\section*{Volume misfit of silicide growth and the moving species}

\subsection*{Statement}

A metal Me and silicon form a silicide by
\begin{equation}
\mathrm{Me}+n\,\mathrm{Si}\;\rightarrow\;\mathrm{MeSi}_n .
\label{eq:reaction}
\end{equation}
Let $V_{\mathrm{Me}}$ be the volume per atom of the metal, $V_{\mathrm{Si}}$ the volume per atom of silicon, and $V_{\mathrm{s}}$ the volume per formula unit $\mathrm{MeSi}_n$. The volume misfit of the new silicide depends on which species moves:
\begin{align}
\theta_{\mathrm{Me}}&=\frac{V_{\mathrm{s}}}{n V_{\mathrm{Si}}}-1
&&\text{metal moves into fixed silicon,}\label{eq:me}\\
\theta_{\mathrm{Si}}&=\frac{V_{\mathrm{s}}}{V_{\mathrm{Me}}}-1
&&\text{silicon moves into fixed metal,}\label{eq:si}\\
\theta_{\mathrm{cl}}&=\frac{V_{\mathrm{s}}}{V_{\mathrm{Me}}+n V_{\mathrm{Si}}}-1
&&\text{closed couple, both reactants counted.}\label{eq:cl}
\end{align}
The three values obey
\begin{equation}
\frac{1}{1+\theta_{\mathrm{cl}}}=\frac{1}{1+\theta_{\mathrm{Me}}}+\frac{1}{1+\theta_{\mathrm{Si}}} .
\label{eq:recip}
\end{equation}
If $nV_{\mathrm{Si}}<V_{\mathrm{s}}<V_{\mathrm{Me}}+nV_{\mathrm{Si}}$, the couple as a whole shrinks while silicide that grows by metal motion is too large for the space of the silicon it replaces.

\subsection*{Premises and conventions}

\begin{enumerate}
\item All three volumes are positive and refer to stress-free solids at one common temperature. The silicide is stoichiometric, and no pores remain.
\item A local element is a region marked out by the atoms of the fixed species. These atoms stay in it during the reaction. Atoms of the moving species enter it from outside.
\item The misfit compares the stress-free volume $V_{\mathrm{free}}$ of the product with the volume $V_0$ that the element filled before the reaction:
\begin{equation}
\theta=\frac{V_{\mathrm{free}}}{V_0}-1 .
\label{eq:def}
\end{equation}
A positive $\theta$ means that the product is too large for its place.
\item Where a species leaves its own crystal, the vacated volume closes by a displacement of the adjoining layer along the film normal.
\end{enumerate}

\subsection*{Proof of the three misfits}

Consider an element that yields $N$ formula units of silicide. By the first premise its stress-free final volume is
\begin{equation}
V_{\mathrm{free}}=N V_{\mathrm{s}} ,
\label{eq:free}
\end{equation}
whichever species has moved. The initial volume does depend on the mover, because it contains just those reactants that were inside the element at the start. Let $a=1$ if the metal was inside and $a=0$ if it came from outside, and let $b$ do the same for silicon. Reaction \eqref{eq:reaction} needs $N$ metal atoms and $nN$ silicon atoms, so that
\begin{equation}
V_0=N\left(a V_{\mathrm{Me}}+b\,n V_{\mathrm{Si}}\right).
\label{eq:v0}
\end{equation}
Insertion of \eqref{eq:free} and \eqref{eq:v0} in \eqref{eq:def} cancels $N$:
\begin{equation}
\theta=\frac{V_{\mathrm{s}}}{a V_{\mathrm{Me}}+b\,n V_{\mathrm{Si}}}-1 .
\label{eq:general}
\end{equation}

When metal moves, the element was pure silicon, so $a=0$ and $b=1$, which gives \eqref{eq:me}. When silicon moves, the element was pure metal, so $a=1$ and $b=0$, which gives \eqref{eq:si}. When the element encloses both reactants, $a=b=1$, which gives \eqref{eq:cl}.

\subsection*{Relation between the misfits}

From \eqref{eq:me} and \eqref{eq:si},
\begin{equation}
\frac{1}{1+\theta_{\mathrm{Me}}}+\frac{1}{1+\theta_{\mathrm{Si}}}
=\frac{nV_{\mathrm{Si}}}{V_{\mathrm{s}}}+\frac{V_{\mathrm{Me}}}{V_{\mathrm{s}}}
=\frac{V_{\mathrm{Me}}+nV_{\mathrm{Si}}}{V_{\mathrm{s}}} ,
\end{equation}
and by \eqref{eq:cl} the last fraction is $1/(1+\theta_{\mathrm{cl}})$. This proves \eqref{eq:recip}. Both terms on its right-hand side are positive, so $\theta_{\mathrm{cl}}$ is smaller than $\theta_{\mathrm{Me}}$ and smaller than $\theta_{\mathrm{Si}}$.

The signs follow from the numerators. Equation \eqref{eq:me} gives $\theta_{\mathrm{Me}}>0$ if $V_{\mathrm{s}}>nV_{\mathrm{Si}}$, and \eqref{eq:cl} gives $\theta_{\mathrm{cl}}<0$ if $V_{\mathrm{s}}<V_{\mathrm{Me}}+nV_{\mathrm{Si}}$. Together these are the condition in the statement.

\subsection*{Balance over both interfaces}

The local misfits and the closed one describe the same total change of volume. Per formula unit, metal motion turns the volume $nV_{\mathrm{Si}}$ into $V_{\mathrm{s}}$ at the silicon side and removes $V_{\mathrm{Me}}$ at the metal side. Silicon motion turns $V_{\mathrm{Me}}$ into $V_{\mathrm{s}}$ at the metal side and removes $nV_{\mathrm{Si}}$ at the silicon side. The sums agree:
\begin{equation}
nV_{\mathrm{Si}}\,\theta_{\mathrm{Me}}-V_{\mathrm{Me}}
=V_{\mathrm{Me}}\,\theta_{\mathrm{Si}}-nV_{\mathrm{Si}}
=V_{\mathrm{s}}-V_{\mathrm{Me}}-nV_{\mathrm{Si}} .
\label{eq:ledger}
\end{equation}
The mover therefore decides where volume is gained and lost, while the total stays the same.

For a plane metal film of thickness $h_{\mathrm{Me}}$ on silicon, let the lateral area be fixed and let every layer have its stress-free volume at the end. Conversion of a metal slice $\mathrm{d}z$ consumes silicon of thickness $(nV_{\mathrm{Si}}/V_{\mathrm{Me}})\,\mathrm{d}z$ and forms silicide of thickness $(V_{\mathrm{s}}/V_{\mathrm{Me}})\,\mathrm{d}z$. Integration over the whole film gives the consumed silicon thickness
\begin{equation}
h_{\mathrm{Si}}=\frac{nV_{\mathrm{Si}}}{V_{\mathrm{Me}}}\,h_{\mathrm{Me}}
\end{equation}
and the displacement of the outer surface, counted positive outward,
\begin{equation}
\Delta h=\int_0^{h_{\mathrm{Me}}}\frac{V_{\mathrm{s}}-V_{\mathrm{Me}}-nV_{\mathrm{Si}}}{V_{\mathrm{Me}}}\,\mathrm{d}z
=\theta_{\mathrm{cl}}\left(h_{\mathrm{Me}}+h_{\mathrm{Si}}\right).
\label{eq:drop}
\end{equation}
The last step uses $h_{\mathrm{Me}}+h_{\mathrm{Si}}=h_{\mathrm{Me}}(V_{\mathrm{Me}}+nV_{\mathrm{Si}})/V_{\mathrm{Me}}$ and \eqref{eq:cl}.

\subsection*{Sign of the stress before relaxation}

Now let a plane layer of elements react while its lateral dimensions are held at their initial values. Its normal stress is zero, and no plastic flow or creep has occurred. Let the stress-free change of shape be isotropic. Three equal stretches $\lambda$ multiply to the volume ratio $1+\theta$, hence
\begin{equation}
\lambda=(1+\theta)^{1/3} .
\end{equation}
The total lateral stretch is 1 and equals the product of $\lambda$ and the elastic stretch $\lambda_{\mathrm{e}}$. The lateral elastic logarithmic strain is therefore
\begin{equation}
e=\ln\lambda_{\mathrm{e}}=-\tfrac13\ln(1+\theta) .
\label{eq:e}
\end{equation}

Take an isotropic elastic energy that is quadratic in the logarithmic strains, with bulk modulus $K>0$, shear modulus $\mu>0$ and $\Lambda=K-2\mu/3$. Per stress-free volume, with normal strain $e_z$, it is
\begin{equation}
W=\mu\left(2e^2+e_z^2\right)+\tfrac12\Lambda\left(2e+e_z\right)^2 .
\end{equation}
Zero normal stress requires $\partial W/\partial e_z=0$, so that
\begin{equation}
e_z=-\frac{2\Lambda}{\Lambda+2\mu}\,e .
\end{equation}
The lateral Kirchhoff stress, which is the true stress times the elastic volume ratio, is $\tau=\tfrac12\,\partial W/\partial e=2\mu e+\Lambda(2e+e_z)$. Subtraction of the vanishing normal stress $2\mu e_z+\Lambda(2e+e_z)$ leaves $\tau=2\mu(e-e_z)$. With $\Lambda+2\mu/3=K$, $\Lambda+2\mu=K+4\mu/3$ and \eqref{eq:e},
\begin{equation}
\tau=-\frac{2\mu K}{K+4\mu/3}\,\ln(1+\theta) .
\label{eq:tau}
\end{equation}
The fraction and the elastic volume ratio are positive. A positive misfit thus gives lateral compression and a negative misfit gives lateral tension. The misfit to insert is the one whose reference element matches the mover.

\subsection*{Illustration: a model couple of the PtSi type}

For $\mathrm{Pt}+\mathrm{Si}\rightarrow\mathrm{PtSi}$ the stoichiometric number is $n=1$. The couple is treated as a model with assumed volumes: $V_{\mathrm{Me}}=15$~\AA$^3$ per metal atom, $V_{\mathrm{Si}}=20$~\AA$^3$ per silicon atom and $V_{\mathrm{s}}=30$~\AA$^3$ per formula unit. The results are those of this model. Equations \eqref{eq:me} to \eqref{eq:cl} give the misfits below, and $\lambda_{\mathrm{e}}=(1+\theta)^{-1/3}$ gives the elastic stretch of a laterally held layer.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $V_0/N$ (\AA$^3$) & $\theta$ & $\lambda_{\mathrm{e}}$ \\
\hline
Metal moves & 20 & $0.500$ & $0.874$ \\
Silicon moves & 15 & $1$ & $0.794$ \\
Closed couple & 35 & $-0.143$ & $1.05$ \\
\hline
\end{tabular}
\end{center}

Both local misfits are positive, so under the premises of \eqref{eq:tau} the new silicide is in lateral compression for either mover. The closed-couple value is negative and would predict tension if it were used in place of the local misfit.

The negative value describes the outer surface. For a metal film of thickness 30~nm, full conversion consumes 40~nm of silicon and forms 60~nm of silicide. By \eqref{eq:drop} the relaxed outer surface sinks by 10~nm, whichever species has moved.

Between the two vertical lines, at $V_{\mathrm{s}}=20$ and 35~\AA$^3$, the misfit for metal motion is positive while that of the closed couple is negative. The curves show the three misfits against the silicide volume $V_{\mathrm{s}}$, with $n=1$, $V_{\mathrm{Me}}=15$~\AA$^3$ and $V_{\mathrm{Si}}=20$~\AA$^3$ held fixed.

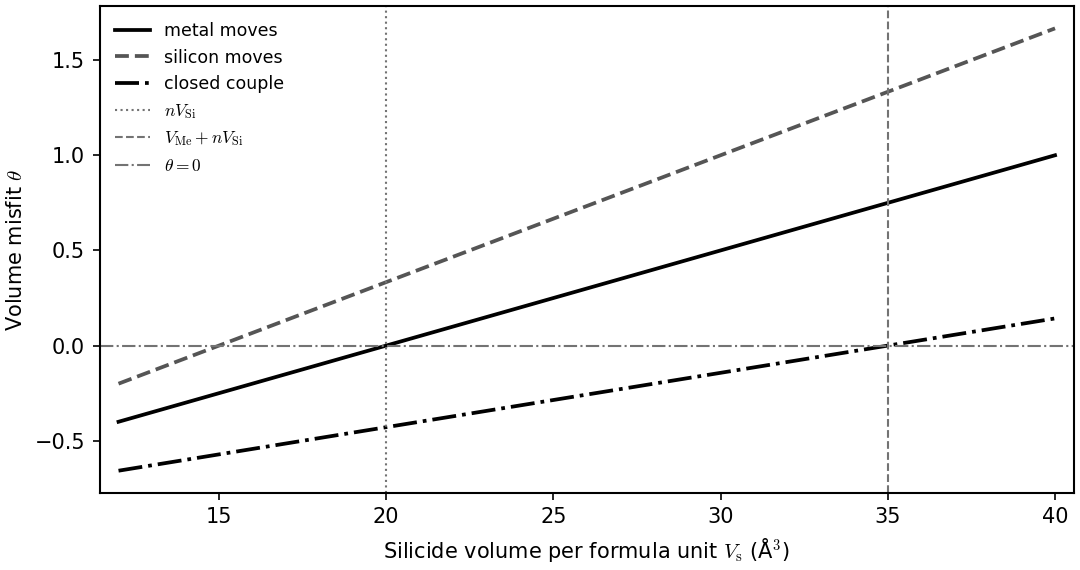

